# Gas-transport error in measured halogen reaction probabilities

**Student:** I know the density $n_b$ of F atoms at a height $d$ above polysilicon, and the flux $J$ of F atoms that the surface consumes. Why can't I set $J=\gamma n_b v/4$, with $v$ the mean speed, and solve for the reaction probability $\gamma$?

**Lecturer:** Because the surface responds to the density at the surface, and a net flux needs a density difference to drive it through the gas. Let us fix the premises first.

1. The surface is planar and the state is steady. The height $z$ is measured upward from the surface, the F density is $n(z)$, and $n(d)=n_b$. The net flux $J$ counts as positive toward the surface.
2. F atoms are neither created nor lost in the gas between $z=0$ and $z=d$.
3. F is a trace species in Ar. The gas is at rest, and gas and surface share one temperature $T$. The height $d$ is many mean free paths, and Fick's law holds with a diffusion coefficient $D$ independent of $z$.
4. Of the F atoms that strike the surface, a fraction $\gamma$ with $0<\gamma\le 1$ is consumed, whatever their velocity. The others return to the gas as F atoms.
5. At the surface, the F velocity distribution is a Maxwellian plus a part that is odd in $u$, the velocity component toward the surface.

## Through the gas

**Student:** Then start with the gas. What does the density profile look like?

**Lecturer:** By premises 1 and 2, the same $J$ crosses every plane. Fick's law for a flux counted downward reads

$$J=D\,\frac{dn}{dz}.$$

Since $J$ and $D$ are constant, integration from $0$ to $d$ gives

$$n_b=n_s+\frac{Jd}{D},\qquad n_s=n(0). \tag{1}$$

The surface sees $n_s$, which is lower than $n_b$ whenever $J>0$.

## At the surface

**Student:** So I replace $n_b$ by $n_s$ and write $J=\gamma n_s v/4$. Is that enough?

**Lecturer:** Not yet. The expression $n_sv/4$ is the one-way flux of a gas without net flow, and here there is a net flow. Integrate the distribution over the two velocity components parallel to the surface and call the result $f(u)$. For F atoms of mass $m$, premise 5 says

$$f(u)=n_s\varphi(u)+f_1(u),\qquad \varphi(u)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT},\qquad f_1(-u)=-f_1(u).$$

The odd part adds nothing to the density, so $\int f\,du=n_s$. The product $u\varphi$ is odd, so the net flux comes from $f_1$ alone:

$$J=\int_{-\infty}^{\infty}u f\,du=\int_{-\infty}^{\infty}u f_1\,du .$$

Now count the atoms that arrive, those with $u>0$:

$$\Gamma_{\rm in}=n_s\int_0^\infty u\varphi\,du+\int_0^\infty u f_1\,du .$$

The first integral equals $\sqrt{k_BT/2\pi m}$. With $v=\sqrt{8k_BT/\pi m}$ this is $v/4$. In the second, $uf_1$ is even, so the half-range integral is half of the full one, which is $J/2$. Hence

$$\Gamma_{\rm in}=\frac{n_sv}{4}+\frac J2. \tag{2}$$

**Student:** I'm suspicious of that $J/2$. Aren't you counting the consumed atoms twice?

**Lecturer:** Check the atoms that leave. The same integrals over $u<0$ give $\Gamma_{\rm out}=n_sv/4-J/2$, and $\Gamma_{\rm in}-\Gamma_{\rm out}=J$, as it must be. The net flow adds half of $J$ to the arriving stream and removes half from the leaving one.

Premise 4 now says $J=\gamma\,\Gamma_{\rm in}$. Insert (2):

$$J=\gamma\left(\frac{n_sv}{4}+\frac J2\right)\quad\Longrightarrow\quad J\left(1-\frac\gamma2\right)=\frac{\gamma v}{4}\,n_s .$$

So the surface acts with a transfer velocity $k$:

$$J=k\,n_s,\qquad k=\frac{\gamma v/4}{1-\gamma/2}. \tag{3}$$

For $\gamma=1$ this gives $k=v/2$. That agrees with the leaving stream: if nothing returns, $\Gamma_{\rm out}=0$ requires $J=n_sv/2$.

## The measured flux

**Student:** And $n_s$ is not what I measured.

**Lecturer:** So eliminate it. From (3), $n_s=J/k$. Put this into (1):

$$n_b=J\left(\frac1k+\frac dD\right)\quad\Longrightarrow\quad \boxed{J=\frac{n_b}{1/k+d/D}} \tag{4}$$

The two terms are resistances in series, one for the surface and one for the gas. Their ratio is

$$X=\frac{d/D}{1/k}=\frac{kd}{D},\qquad \frac{n_s}{n_b}=\frac{1}{1+X}.$$

**Student:** Suppose I keep your factor $1-\gamma/2$ but still use $n_b$ as if it were the surface density. How wrong is my probability?

**Lecturer:** Call the probability you infer $\gamma_a$. Your assumption is

$$\frac{J}{n_b}=\frac{\gamma_av/4}{1-\gamma_a/2},\qquad\text{or}\qquad \frac{n_b}{J}=\frac4v\left(\frac1{\gamma_a}-\frac12\right).$$

Equation (4) says

$$\frac{n_b}{J}=\frac4v\left(\frac1\gamma-\frac12\right)+\frac dD .$$

Equate the two and multiply by $v/4$. The halves cancel:

$$\frac1{\gamma_a}=\frac1\gamma+B,\qquad B=\frac{vd}{4D},\qquad \gamma_a=\frac{\gamma}{1+\gamma B}. \tag{5}$$

Thus $\gamma_a<\gamma$ for every $d>0$. The correction follows by solving (5) for the true value, $\gamma=\gamma_a/(1-\gamma_aB)$.

## The apparent activation energy

**Student:** If the error were a constant factor, my Arrhenius slope would survive. Does it?

**Lecturer:** The factor $1/(1+\gamma B)$ contains $\gamma$, so it changes with temperature. Let $\beta=1/k_BT$ and assume

$$\gamma=\gamma_0e^{-\beta E},\qquad \frac{d\gamma}{d\beta}=-E\gamma,$$

with constant $\gamma_0$ and $E>0$. Define the apparent activation energy of the flux at given $n_b$ as

$$E_J=-\frac{d}{d\beta}\ln\frac{J}{n_b}=\frac1r\frac{dr}{d\beta},\qquad r=\frac1k+\frac dD .$$

First leave out the powers of $T$ in $v$ and $D$, which means that both are held fixed in the derivative. Then only $1/\gamma$ varies, and

$$\frac{dr}{d\beta}=\frac4v\,\frac{d}{d\beta}\frac1\gamma=\frac{4E}{v\gamma}=\frac{E}{k(1-\gamma/2)},$$

where the last step uses (3). Dividing by $r=(1+X)/k$ gives

$$E_J=\frac{E}{(1-\gamma/2)(1+X)} .$$

For $\gamma/2\ll1$ the first bracket becomes 1:

$$\boxed{E_J\simeq\frac{E}{1+kd/D}} \tag{6}$$

**Student:** But $\gamma$ is small, so shouldn't $kd/D$ go as well?

**Lecturer:** No. For small $\gamma$, $kd/D\simeq\gamma B$, and $B$ grows in proportion to $d$. The condition $\gamma/2\ll1$ sets no limit on $\gamma B$.

## What the powers of temperature do

**Student:** You simply froze $v$ and $D$. I want to see what that costs.

**Lecturer:** Then we need $D(T)$. Take F and Ar as hard spheres with collision diameter $\sigma$, the distance between centres at contact. The first Chapman–Enskog approximation for a dilute gas of total number density $N$ is

$$D=\frac{3}{8N\sigma^2}\sqrt{\frac{k_BT}{2\pi\mu}},\qquad N=\frac{p}{k_BT},$$

with $\mu$ the reduced mass of F and Ar. At fixed pressure $p$ this makes $D\propto T^{3/2}$, while $v\propto T^{1/2}$. In terms of $\beta$,

$$\frac1v\propto\beta^{1/2},\qquad \frac1D\propto\beta^{3/2}.$$

The derivative of $r$ therefore gains the terms $\frac{1}{2\beta}\frac1k$ and $\frac{3}{2\beta}\frac dD$. Division by $r$ gives

$$E_J=\frac{E}{(1-\gamma/2)(1+X)}+\frac{k_BT}{2}\,\frac{1+3X}{1+X}. \tag{7}$$

The added term lies between $k_BT/2$ and $3k_BT/2$. Equation (6) thus requires that this term be small compared with $E/(1+X)$.

**Student:** Would it help to plot $\ln\gamma_a$ instead of $\ln(J/n_b)$?

**Lecturer:** Work it out. In (5), $B\propto v/D\propto\beta$ at fixed $p$ and $d$, so $dB/d\beta=k_BT\,B$. Then

$$E_\gamma=-\frac{d\ln\gamma_a}{d\beta}=\gamma_a\frac{d}{d\beta}\left(\frac1\gamma+B\right)=\gamma_a\left(\frac E\gamma+k_BT\,B\right),$$

and with $\gamma_a=\gamma/(1+\gamma B)$,

$$E_\gamma=\frac{E+k_BT\,\gamma B}{1+\gamma B}. \tag{8}$$

This is a weighted mean of $E$ and $k_BT$. If $E>k_BT$, the slope of $\ln\gamma_a$ is too low, and it tends to $k_BT$ as $\gamma B$ grows. For vanishing $\gamma B$ it returns $E$, whereas (7) keeps an extra $k_BT/2$ from the mean speed.

## Numbers for F above polysilicon

**Student:** Now put in a case: F atoms in Ar at 0.1 torr, with the density measured 2 cm above the polysilicon.

**Lecturer:** Take $T=$ 300 K and masses of 19 amu for F and 40 amu for Ar. The remaining inputs are assumed parameters of a model surface and gas: $\sigma=$ 0.3 nm, $\gamma=$ 0.02 at this temperature, $E=$ 0.1 eV, and $n_b=$ 10¹³ cm⁻³. The results are therefore the model's.

**Student:** Do the premises on the gas hold for these inputs?

**Lecturer:** The hard-sphere mean free path of F in Ar is $\lambda=\sqrt{\mu/m}\,/(\pi N\sigma^2)$, which gives 0.905 mm. The height $d$ exceeds ten of these. The F density is below one percent of $N$. Now apply the formulas in order.

| Quantity | Value |
|---|---|
| Mean speed $v$ | 578 m/s |
| Diffusion coefficient $D$ | 2270 cm²/s |
| Transfer velocity $k$, from (3) | 292 cm/s |
| Resistance ratio $X=kd/D$ | 0.257 |
| Density ratio $n_s/n_b$ | 0.796 |
| Flux $J$, from (4) | 2.32 × 10¹⁵ cm⁻² s⁻¹ |
| $B=vd/4D$ | 12.7 |
| Inferred probability $\gamma_a$, from (5) | 0.0159 |

The inferred probability is 20.3 percent below the true one.

**Student:** And the activation energy?

**Lecturer:** Equation (6) gives 79.6 meV in place of the assumed 100 meV. With the powers of $T$ included, the slope of $\ln\gamma_a$ from (8) is 85.0 meV, and the slope of $\ln(J/n_b)$ from (7) is 98.6 meV.

**Student:** The last one is closer to $E$ than the value from (6). So the raw flux plot is free of the transport error?

**Lecturer:** No. In (7), transport lowers the first term, and the powers of $T$ add 18.2 meV. The two changes have opposite signs and partly cancel for these inputs. To recover $E$, solve (8) for it:

$$E=E_\gamma+\gamma B\,(E_\gamma-k_BT).$$

With $\gamma$ obtained from $\gamma_a$ through (5), this returns 100 meV, the energy put into the model.

The apparent activation energies from (6), (7) and (8) are compared with the true $E=$ 100 meV as $\gamma$ at $T=$ 300 K varies, with $p=$ 0.1 torr, $d=$ 2 cm and the other inputs held fixed. The values from (6) and (8) stay below $E$ and fall as $\gamma$ grows. The value from (7) starts above $E$ and crosses it, so a flux slope close to $E$ does not show that transport is negligible.

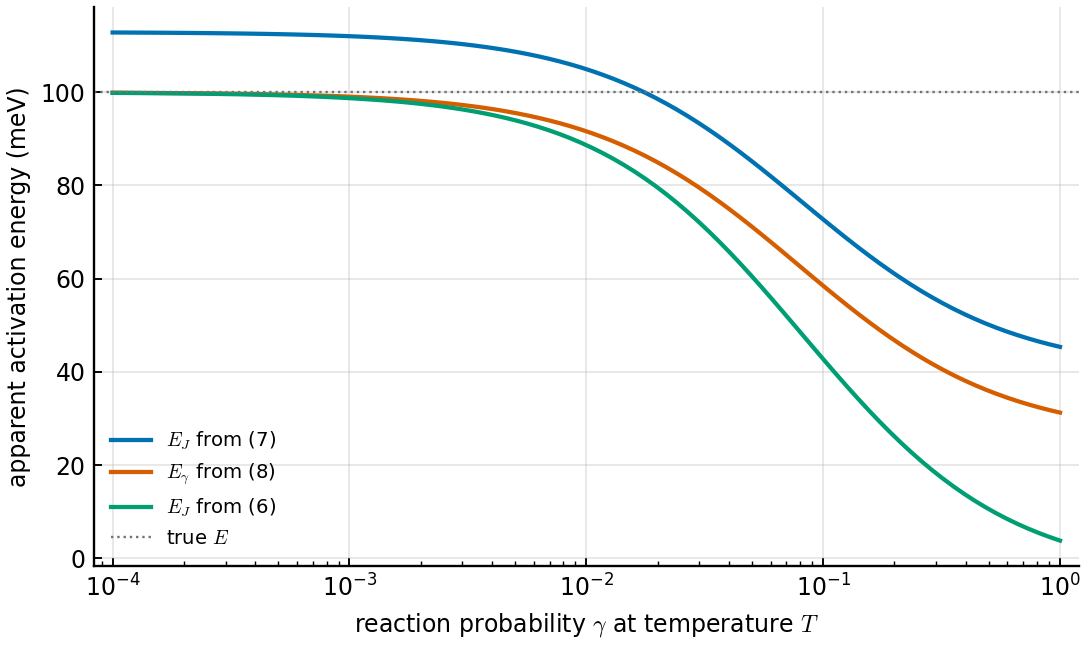

